\section*{How steady is the prefactor? The compliance law for a growing filament}

\subsection*{The law and its premises}

A copper filament bridges an Al$_2$O$_3$ layer and thickens while the circuit holds the current at the compliance value $I_c$. The model treats the filament as a cylinder of radius $r$, fixed length $L$ and constant resistivity $\rho$. Its radius grows at a rate set by the voltage $V$ across it:
\begin{equation}
\frac{dr}{dt}=v_0\,e^{V/V_0},\qquad V=\frac{I_c\,\rho L}{\pi r^2}.
\label{eq:model}
\end{equation}
The constants $v_0$ and $V_0$ are independent of time, so the temperature is taken as fixed. Time $t$ runs from the moment at which the bridge has its initial radius $r_i$ and the current has reached $I_c$.

Growth lowers the voltage, and the lower voltage slows the growth. The compliance law states where this feedback has brought the cell after a time $t$:
\begin{equation}
V_f=V_0\ln\frac{r_f V_0}{2V_f v_0 t},\qquad R_f=\frac{V_f}{I_c},
\label{eq:law}
\end{equation}
where $r_f$ is the radius that belongs to $V_f$. The index $f$ stands for ``frozen'', because a prefactor that varies with voltage is held constant during an integration. The assumption is justified by $V\gg V_0$. The steps below locate it, remove it and give the resulting change in resistance.

\subsection*{Where the assumption enters}

Measure the voltage in units of $V_0$ and define a reference radius, the one at which $V=V_0$:
\begin{equation}
u=\frac{V}{V_0},\qquad r_0=\sqrt{\frac{I_c\,\rho L}{\pi V_0}},\qquad r=\frac{r_0}{\sqrt{u}}.
\end{equation}
Differentiating $u=r_0^2/r^2$ and inserting the growth rate gives
\begin{equation}
\frac{du}{dt}=-\frac{2v_0}{r_0}\,u^{3/2}e^{u}.
\label{eq:ode}
\end{equation}
Separate the variables and integrate from the initial value $u_i=r_0^2/r_i^2$ down to $u$:
\begin{equation}
s\equiv\frac{2v_0t}{r_0}=\int_u^{u_i}w^{-3/2}e^{-w}\,dw .
\label{eq:exact}
\end{equation}
This is still the full solution of the model. Two simplifications turn it into the compliance law.

The first moves the upper limit to infinity, which means that the filament has forgotten its initial radius. The added piece is the integral from $u_i$ to infinity. Shifting its variable by $u_i-u$ shows that it is smaller than the integral from $u$ to infinity by at least the factor $e^{-(u_i-u)}$.

The second simplification is the assumption under study. The factor $w^{-3/2}$ is replaced by its value at the lower limit, $u^{-3/2}$, and taken out of the integral. What remains is
\begin{equation}
s=u_f^{-3/2}e^{-u_f}
\quad\Longrightarrow\quad
u_f+\tfrac32\ln u_f=\Lambda,\qquad \Lambda=\ln\frac1s .
\label{eq:frozen}
\end{equation}
Since $r_f/u_f=r_0u_f^{-3/2}$, this is Eq.~(\ref{eq:law}). It can be solved in closed form with the Lambert function $W$, defined by $W(x)e^{W(x)}=x$:
\begin{equation}
u_f=\tfrac32\,W\!\left(\tfrac23\,s^{-2/3}\right).
\label{eq:lambert}
\end{equation}

The frozen factor has a direct meaning. In $dV/dt=-(2V/r)\,v_0e^{V/V_0}$ it is the ratio $V/r$, which converts radial growth into voltage loss. This ratio was larger earlier in the pulse, when the filament was thinner. The frozen form therefore understates how fast the voltage fell.

\subsection*{The first correction}

Keep the prefactor and substitute $w=u+y$. With the upper limit at infinity, Eq.~(\ref{eq:exact}) becomes
\begin{equation}
s=u^{-3/2}e^{-u}J(u),\qquad
J(u)=\int_0^\infty e^{-y}\left(1+\frac{y}{u}\right)^{-3/2}dy .
\label{eq:J}
\end{equation}
The frozen law is the case $J=1$. For $y\ge0$ the binomial factor lies between $1-3y/(2u)$ and $1-3y/(2u)+15y^2/(8u^2)$. Integrating these bounds with the weight $e^{-y}$ gives
\begin{equation}
1-\frac{3}{2u}\;\le\; J(u)\;\le\; 1-\frac{3}{2u}+\frac{15}{4u^2}.
\end{equation}
The prefactor thus changes the time integral by a relative amount $3/(2u)$ in first order.

To find the effect on the voltage, take the logarithm of Eq.~(\ref{eq:J}), which gives $u+\frac32\ln u-\ln J(u)=\Lambda$. Write $u=u_f+\delta$ and subtract Eq.~(\ref{eq:frozen}):
\begin{equation}
\delta+\tfrac32\ln\!\left(1+\frac{\delta}{u_f}\right)=\ln J(u_f+\delta).
\end{equation}
For large $u_f$ the right side is $-3/(2u_f)$ and the second term on the left is of higher order. Hence
\begin{equation}
\delta=-\frac{3}{2u_f}+O(u_f^{-2}),
\end{equation}
and, at given $I_c$ and $t$,
\begin{equation}
\boxed{\;\frac{R-R_f}{R_f}\simeq-\frac32\left(\frac{V_0}{V_f}\right)^2\;}
\label{eq:corr}
\end{equation}
The correction is negative: the filament ends up thicker and less resistive than the frozen law says. It is of second order in $V_0/V_f$, although the error in the time integral is of first order. The logarithm turns a relative error in time into an absolute error in $u$, and division by $u_f$ supplies the second power.

A tighter estimate costs little. Because $\ln(1+x)\le x$, the binomial factor is at least $e^{-3y/(2u)}$, so that
\begin{equation}
\frac{1}{1+3/(2u)}<J(u)<1 .
\label{eq:bracket}
\end{equation}
Using the lower bound in place of $J$ defines a value $u_1$ through
\begin{equation}
u_1+\tfrac12\ln u_1+\ln\!\left(u_1+\tfrac32\right)=\Lambda .
\label{eq:u1}
\end{equation}
The left sides of Eqs.~(\ref{eq:frozen}) and (\ref{eq:u1}) both rise with $u$, so the full solution is enclosed: $u_1<u<u_f$.

\subsection*{Size for a 100 ns pulse}

Take a model cell with a pulse of 100 ns and a compliance current of 0.1 mA. The following parameters are assumed: filament length 5 nm, resistivity 1000 $\Omega\,$nm, $V_0=$ 25 mV, $v_0=$ 100 nm/s and initial voltage $V_i=$ 450 mV, which sets the initial radius $r_i=r_0\sqrt{V_0/V_i}$. The results belong to this model cell.

The reference radius is $r_0=$ 2.52 nm, the initial radius is $r_i=$ 0.595 nm, and the reduced time is $s=$ 7.93 × 10⁻⁶. Equation~(\ref{eq:lambert}) then gives $u_f=$ 8.53, or $V_f=$ 213 mV. The initial value is $u_i=V_i/V_0=$ 18, at which the radius grows at 6.57 m/s. The bound $e^{-(u_i-u)}$ on the forgotten part is 6.8 × 10⁻⁵. The change found here therefore comes from the prefactor.

Solving Eq.~(\ref{eq:J}) numerically yields $u=$ 8.40, a voltage of 210 mV and a final radius of 0.870 nm. The lower estimate from Eq.~(\ref{eq:u1}) is $u_1=$ 8.39. The table repeats the calculation at two higher compliance currents with all assumed parameters unchanged, so that $r_i$ scales with $r_0$. The last two columns give the reduction of resistance relative to $R_f$, first from the full solution and then from Eq.~(\ref{eq:corr}).

\begin{center}
\begin{tabular}{cccccc}
\hline
$I_c$ (mA) & $V_f/V_0$ & $R_f$ ($\Omega$) & $R$ ($\Omega$) & full (\%) & leading term (\%)\\
\hline
0.1 & 8.53 & 2132 & 2100 & 1.50 & 2.06\\
0.2 & 8.83 & 1103 & 1088 & 1.42 & 1.93\\
0.4 & 9.12 & 570.1 & 562.5 & 1.34 & 1.80\\
\hline
\end{tabular}
\end{center}

In all three rows the leading term overstates the reduction, and the reduction stays below 2 \%. For the resistance of this model cell, the frozen prefactor is a mild assumption.

\subsection*{The same assumption seen from the timing side}

Now fix the target resistance and ask for the pulse length. Equation~(\ref{eq:J}) says that the full time is the frozen time multiplied by $J$ at the target voltage:
\begin{equation}
t=J(u)\,t_f,\qquad t_f=\frac{r_0}{2v_0}\,u^{-3/2}e^{-u}.
\label{eq:time}
\end{equation}
At 0.1 mA the frozen law assigns the voltage $V_f$ to a pulse of 100 ns. The full solution reaches that voltage after 86.2 ns, which is 13.8 \% earlier. The same neglected factor thus produces a larger relative error in a predicted pulse length than in a predicted resistance. A resistance estimate can use Eq.~(\ref{eq:law}) with the correction (\ref{eq:corr}), while a timing estimate should carry the factor $J$.

\subsection*{What happens to the $1/I_c$ scaling}

At fixed $t$ the reduced time varies as $s\propto I_c^{-1/2}$, because $r_0\propto I_c^{1/2}$. Differentiating Eq.~(\ref{eq:exact}), with its upper limit at infinity, gives $d\ln s/du=-1/J$. Therefore
\begin{equation}
\frac{d\ln R}{d\ln I_c}=-1+\frac{J(u)}{2u}.
\label{eq:slope}
\end{equation}
The bounds on $J$ place the deviation from $-1$ between $1/(2u+3)$ and $1/(2u)$. The resistance falls nearly as $1/I_c$ when $u\gg1$, and the remaining dependence is the slow, logarithmic change of $u$ with current.

The frozen law gives the exponent $-1+1/(2u_f+3)$ instead. At 0.1 mA this is -0.9501, compared with -0.9488 from Eq.~(\ref{eq:slope}). Dropping the assumption shifts the resistance slightly and leaves the near-inverse scaling in place.

\subsection*{A check before using the law}

The condition $V\gg V_0$ limits the pulse length from above. Equation~(\ref{eq:frozen}) needs $s\ll1$ for a large $u_f$, that is, $t\ll r_0/(2v_0)$. In the model cell at 0.1 mA this time is 12.6 ms. Forgetting the initial radius limits the pulse from below, through $e^{-(u_i-u)}\ll1$. ``Long growth'' means a time between these two limits.

For a tolerance $p$ on the leading resistance correction, Eq.~(\ref{eq:corr}) requires
\begin{equation}
\frac{V_f}{V_0}>\sqrt{\frac{3}{2p}} .
\end{equation}
With $p=$ 1 \% the ratio must exceed 12.2. Inserting this value in the expression for $t_f$ gives a pulse of 1.41 ns for the model cell at 0.1 mA. Longer pulses carry a larger leading correction, since $V_f$ falls as $t$ rises. The pulse of 100 ns lies on that side, so at this tolerance the correction has to be included.

The pulse length $t$ is varied in the figure, which shows the reduction of resistance relative to $R_f$ at 0.1 mA, with the assumed parameters unchanged and the upper limit of the time integral at infinity. Both the full solution and the leading term rise with $t$, and the gap between them widens. The full solution crosses the tolerance of 1 \% at a longer pulse than the leading term, so the criterion based on the leading term is on the cautious side.

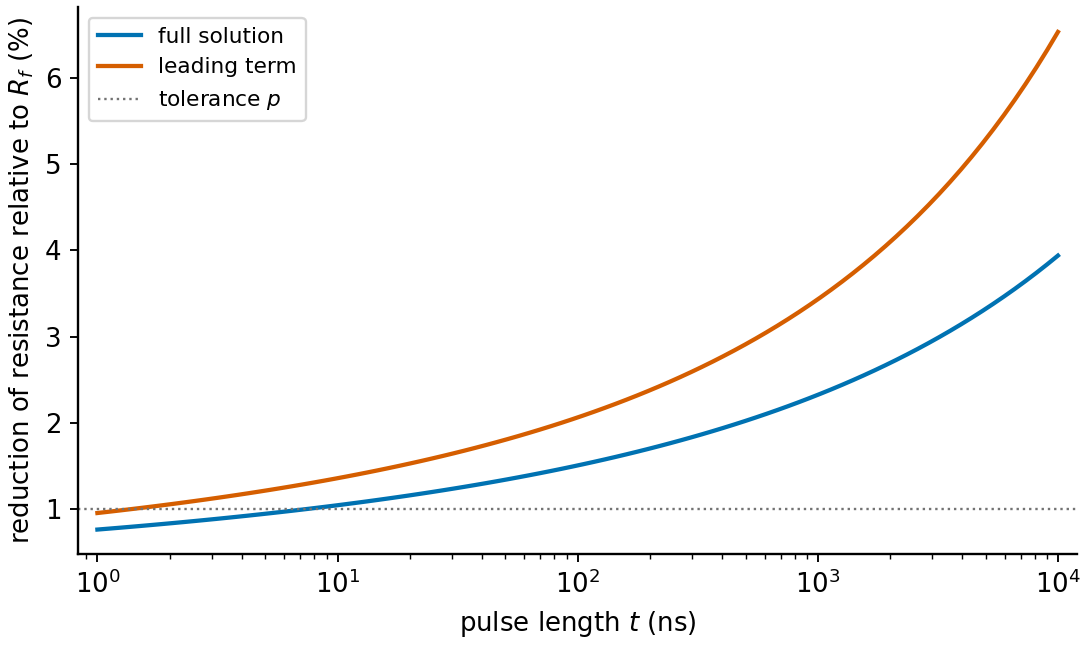

